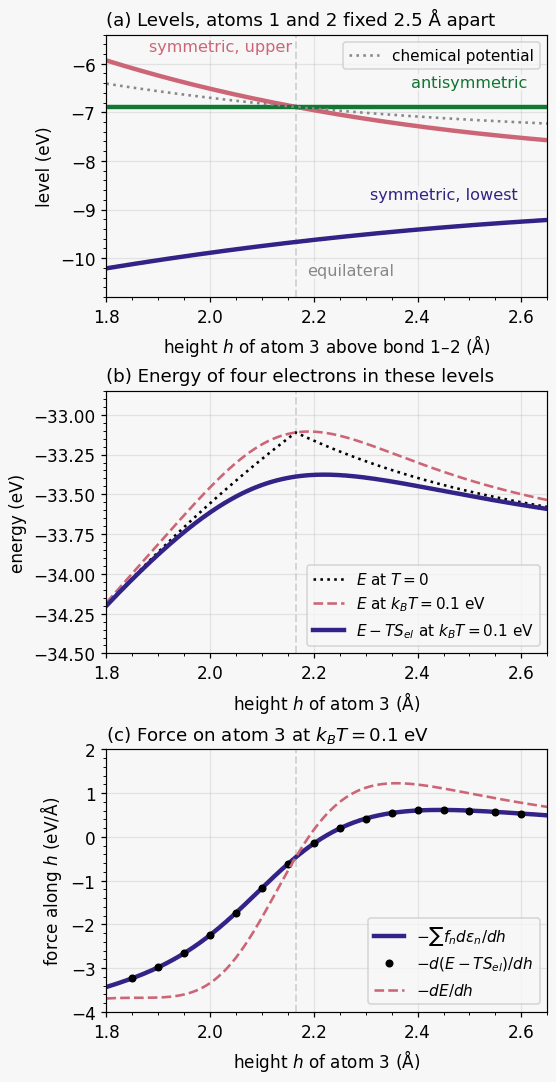

Three-atom model, one s orbital per atom, four electrons, no repulsion between the atoms. So (c) shows only the electronic part of the force.

The dashed and solid curves in (c) meet right on the "equilateral" line, then swap order. Why there?

The solid curve uses the slopes of the levels with their filling held fixed. The dashed one also counts the energy of electrons changing level. Panel (a): as atom 3 rises, the salmon level sinks past the green one, so electrons keep moving from green to salmon. Left of the line that is a climb, right of it a drop. On the line it costs nothing, so the curves must meet. The swap fits too.

If that's right, the climbing costs should pile up until the line and then be paid back. The theory says the pile is $TS_{el}$, temperature times electronic entropy: the gap between dashed and solid in (b). It should be widest at the line.

Quick sum: there, two electrons share two equal levels, so four spin states are each half full. Each gives $k_BT\ln 2$:

$$4\times0.1\times0.693=0.28\ \text{eV}.$$

Measured on the line in (b): slightly more than one grid step. Good.

So fixed filling gives the slope of $E-TS_{el}$, even though the filling really changes. The black dots agree all the way along.